# Negative U when the repulsion depends on the lattice coordinate

## Statement

A defect level holds $n=0,1,2$ electrons. It couples linearly to one lattice coordinate $x$ with strength $\lambda$, and the elastic energy is $kx^2/2$. If the repulsion $U$ between two electrons in the level is independent of $x$, relaxation gives Anderson's result

$$U_{\rm eff}=U-\frac{\lambda^2}{k},$$

and electrons pair when $\lambda^2/k>U$.

The assumption examined here is that $U$ is a constant. When it is replaced by a function $U(x)$, the result to first order in the variation of $U$ is

$$U_{\rm eff}\simeq U(x_2)-\frac{\lambda^2}{k},\qquad x_2=\frac{2\lambda}{k}.$$

The first correction is therefore $\Delta=U(x_2)-U(0)$: the repulsion has to be taken at $x_2$, the relaxed geometry of the doubly occupied defect for constant $U$. The corrected expression is also an upper bound on $U_{\rm eff}$, so $\lambda^2/k>U(x_2)$ is a sufficient condition for pairing.

For a model of an oxygen interstitial with a peroxide-like bond in HfO$_2$, with the assumed parameters given below, $\Delta$ is -0.417 eV. This changes the sign of $U_{\rm eff}$ from positive to negative.

## Model and conventions

The interstitial oxygen and one lattice oxygen form a pair. The level is the antibonding $\sigma^*$ orbital of this pair, and $n$ is its occupation. In formal charges, a neutral oxygen atom added to a lattice O$^{2-}$ ion gives the peroxide unit O$_2^{2-}$, whose $\sigma^*$ orbital is empty. Two further electrons fill that orbital and give two O$^{2-}$ ions. The occupations $n=0,1,2$ thus belong to the defect charges $0,-1,-2$, in units of the elementary charge $e>0$.

The coordinate $x$ is the elongation of the O–O distance from its value $d_0$ at $n=0$. The energy is

$$E(n,x)=\varepsilon n-\lambda n x+\frac{k x^2}{2}+\frac{n(n-1)}{2}\,U(x),$$

with $\lambda>0$ and $k>0$. Positive $\lambda$ means that filling the $\sigma^*$ orbital lengthens the bond. Interactions of the $\sigma^*$ electrons with all other electrons are taken as proportional to $n$ and are contained in $\varepsilon$ and $\lambda$. The lattice is classical, and $E_n$ denotes the minimum of $E(n,x)$ over $x$.

The effective repulsion is the energy of the reaction that turns two singly occupied defects into an empty and a doubly occupied one:

$$U_{\rm eff}=E_2+E_0-2E_1 .$$

With an electron reservoir at chemical potential $\mu$, the quantities to compare are $G_n=E_n-n\mu$. They satisfy

$$\frac{G_0+G_2}{2}-G_1=\frac{U_{\rm eff}}{2}.$$

If $U_{\rm eff}<0$, the mean of $G_0$ and $G_2$ lies below $G_1$, so at least one of them does. Single occupation is then not the ground state at any $\mu$. This is the meaning of pairing here.

## Where the assumption enters

The factor $n(n-1)/2$ equals 0, 0 and 1 for the three occupations. The function $U(x)$ is therefore absent from $E_0$ and $E_1$:

$$E_0=0,\qquad E_1=\varepsilon-\frac{\lambda^2}{2k},$$

the second minimum lying at $x_1=\lambda/k$. For two electrons, completing the square gives

$$E(2,x)=2\varepsilon-\frac{2\lambda^2}{k}+\frac{k}{2}(x-x_2)^2+U(x),\qquad x_2=\frac{2\lambda}{k}.$$

If $U$ is constant, the minimum lies at $x_2$, and

$$U_{\rm eff}=U-\frac{2\lambda^2}{k}+\frac{\lambda^2}{k}=U-\frac{\lambda^2}{k}.$$

The assumption is used in this last minimisation. It does two things: it keeps the minimum at $x_2$, and it lets the repulsion at $x_2$ be replaced by its value at any other geometry.

## The first correction

Without the assumption, the three energies give

$$U_{\rm eff}=-\frac{\lambda^2}{k}+\min_x\left[\frac{k}{2}(x-x_2)^2+U(x)\right].$$

**First order.** Write $U(x)=U(0)+\eta\,v(x)$ with $v(0)=0$, $v$ smooth and $\eta$ small. The minimum moves from $x_2$ by $-\eta v'(x_2)/k$ to leading order. This shift changes the energy in order $\eta^2$, because the quadratic term is stationary at $x_2$. To first order the bracket is therefore $U(x_2)$, and

$$\Delta=\eta\,v(x_2)=U(x_2)-U(0).$$

**Upper bound.** The minimum of the bracket cannot exceed its value at $x=x_2$. Hence, for any size of the variation,

$$U_{\rm eff}\le U(x_2)-\frac{\lambda^2}{k}.$$

**Lower bound.** Let $U(x)$ be convex and differentiable. It then lies on or above its tangent at $x_2$, so the bracket is at least

$$U(x_2)+U'(x_2)(x-x_2)+\frac{k}{2}(x-x_2)^2 .$$

The minimum of this parabola is $U(x_2)-U'(x_2)^2/(2k)$. For convex $U$ the result is enclosed by

$$U(x_2)-\frac{\lambda^2}{k}-\frac{U'(x_2)^2}{2k}\;\le\;U_{\rm eff}\;\le\;U(x_2)-\frac{\lambda^2}{k}.$$

The width of this interval bounds the error of the first-order result.

## The repulsion in a stretched oxygen pair

The two oxygen sites are taken as equivalent, and the overlap of their orbitals $\phi_1$ and $\phi_2$ is neglected. The antibonding orbital is then $(\phi_1-\phi_2)/\sqrt2$, with weight 1/2 on each site. Two electrons of opposite spin in this orbital are found on the same site with probability 1/2 and on different sites with probability 1/2.

Let $U_a$ be the repulsion on one site. Let the repulsion between the sites be that of point charges with a constant screening factor $\epsilon_s$. The mean repulsion is

$$U(x)=\frac12\left[U_a+\frac{C}{d_0+x}\right],\qquad C=\frac{e^2}{4\pi\varepsilon_0\epsilon_s}.$$

It falls as the pair stretches, and it is convex for $x>-d_0$. The first correction follows as

$$\Delta=-\frac{C\,x_2}{2d_0(d_0+x_2)},$$

which is negative: stretching the bond separates the two halves of the orbital's charge and makes pairing easier. The slope needed for the lower bound is

$$U'(x_2)=-\frac{C}{2(d_0+x_2)^2}.$$

Replacing $U(x)$ by its tangent at $x=0$ would give $-Cx_2/(2d_0^2)$. That is larger in magnitude than $\Delta$ by the factor $(d_0+x_2)/d_0$. The finite difference $U(x_2)-U(0)$ is therefore the form to use when the elongation is comparable with the bond length.

## Size for the interstitial model

All parameters of the model are assumed:

| Quantity | Assumed value |
|---|---|
| Stiffness $k$ | 15 eV/Å$^2$ |
| Coupling $\lambda$ | 6 eV/Å |
| O–O distance $d_0$ at $n=0$ | 1.5 Å |
| Site repulsion $U_a$ | 3 eV |
| Screening factor $\epsilon_s$ | 4 |

With constant repulsion, the elongation at double occupation is $x_2=$ 0.800 Å, which brings the O–O distance to 2.30 Å. The relaxation term $\lambda^2/k$ is 2.40 eV.

With the repulsion fixed at its peroxide value, $U(0)=$ 2.70 eV, the criterion gives $U_{\rm eff}=$ 0.300 eV and predicts no pairing. At the elongation $x_2$ the repulsion is $U(x_2)=$ 2.28 eV. The correction $\Delta=$ -0.417 eV has a magnitude of 17 % of the relaxation term, and the first-order result becomes

$U_{\rm eff}\simeq$ -0.1174 eV.

The lower bound is -0.1213 eV, so the first-order result is in error by at most 3.9 meV within this model. Direct minimisation of $E(2,x)$ gives -0.1212 eV, between the two bounds. The model electrons pair.

Taking the repulsion at the singly occupied geometry $x_1$ does not repair the criterion. It gives $U(x_1)-\lambda^2/k=$ 0.047 eV, which still has the wrong sign. The second electron stretches the bond further, and the part of $\Delta$ gained between $x_1$ and $x_2$ decides the outcome here.

The dependence on the screening factor, with the other parameters unchanged, is as follows. The values of $\epsilon_s$ are assumed, and energies are in eV.

| $\epsilon_s$ | $U(0)-\lambda^2/k$ | $\Delta$ | $U(x_2)-\lambda^2/k$ |
|---|---|---|---|
| 4 | 0.300 | -0.417 | -0.117 |
| 6 | -0.100 | -0.278 | -0.378 |
| 10 | -0.420 | -0.167 | -0.587 |

Since $\Delta$ is proportional to $1/\epsilon_s$, stronger screening reduces it. The same screening also lowers $U(0)$. In the last two rows the constant-$U$ criterion already predicts pairing, and the correction deepens it without changing the sign.

## Shift of the pairing threshold

Let $\lambda$ vary while $k$, $d_0$, $U_a$ and $\epsilon_s$ keep the values of the parameter table. With constant repulsion $U(0)$, pairing requires $\lambda>\sqrt{kU(0)}$, which is 6.36 eV/Å. With the coordinate-dependent repulsion, a sufficient condition is $\lambda>\lambda_s$, where

$$\frac{\lambda_s^2}{k}=\frac12\left[U_a+\frac{C}{d_0+2\lambda_s/k}\right].$$

The left side rises from zero with $\lambda_s$, and the right side is positive and falls, so there is one positive solution. At $\lambda=\sqrt{kU(0)}$ the left side equals $U(0)$ and already exceeds the right side; hence $\lambda_s<\sqrt{kU(0)}$. The solution is $\lambda_s=$ 5.86 eV/Å. By the upper bound on $U_{\rm eff}$, the model's pairing threshold lies no higher than this value.

The constant-repulsion result $U(0)-\lambda^2/k$ is compared with the first-order result $U(x_2)-\lambda^2/k$ as $\lambda$ varies, with $k=$ 15 eV/Å$^2$, $d_0=$ 1.5 Å, $U_a=$ 3 eV and $\epsilon_s=$ 4 held fixed. The first-order curve lies lower and crosses zero at $\lambda_s=$ 5.86 eV/Å, the constant-repulsion curve only at 6.36 eV/Å. Between the two crossings the constant-$U$ criterion predicts no pairing, although the upper bound on $U_{\rm eff}$ is already negative.

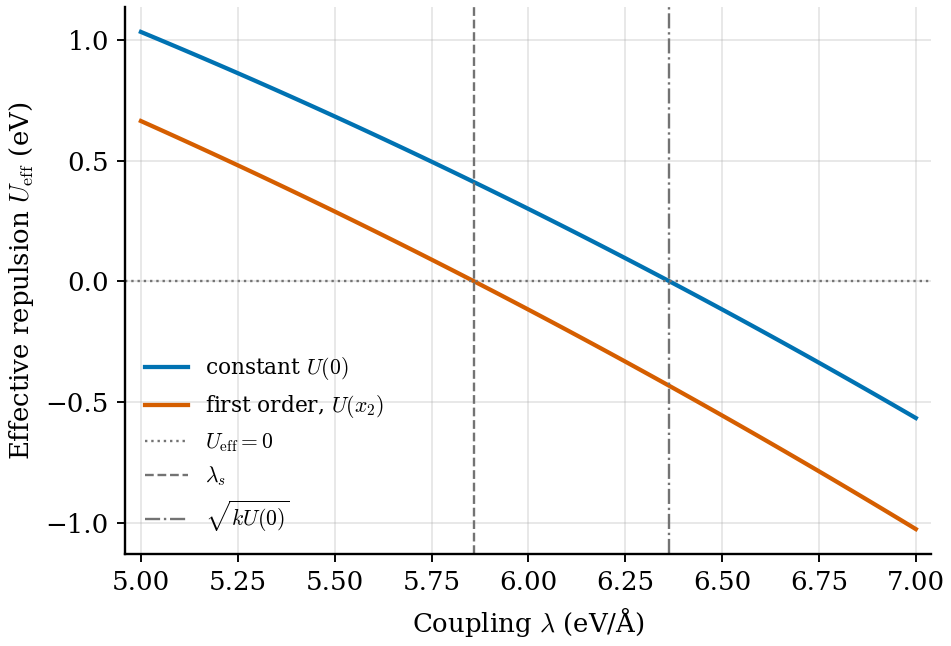

## Premises used

The correction rests on a single classical coordinate, a harmonic elastic energy, a one-electron coupling linear in $x$, and a repulsion that acts at double occupation. The first-order formula and the upper bound need no particular form of $U(x)$ beyond smoothness and the existence of the minimum. The lower bound also needs convexity. The numerical values further rest on two equivalent sites, neglected overlap, point-charge repulsion between the sites and the assumed parameters; they are results of the model pair.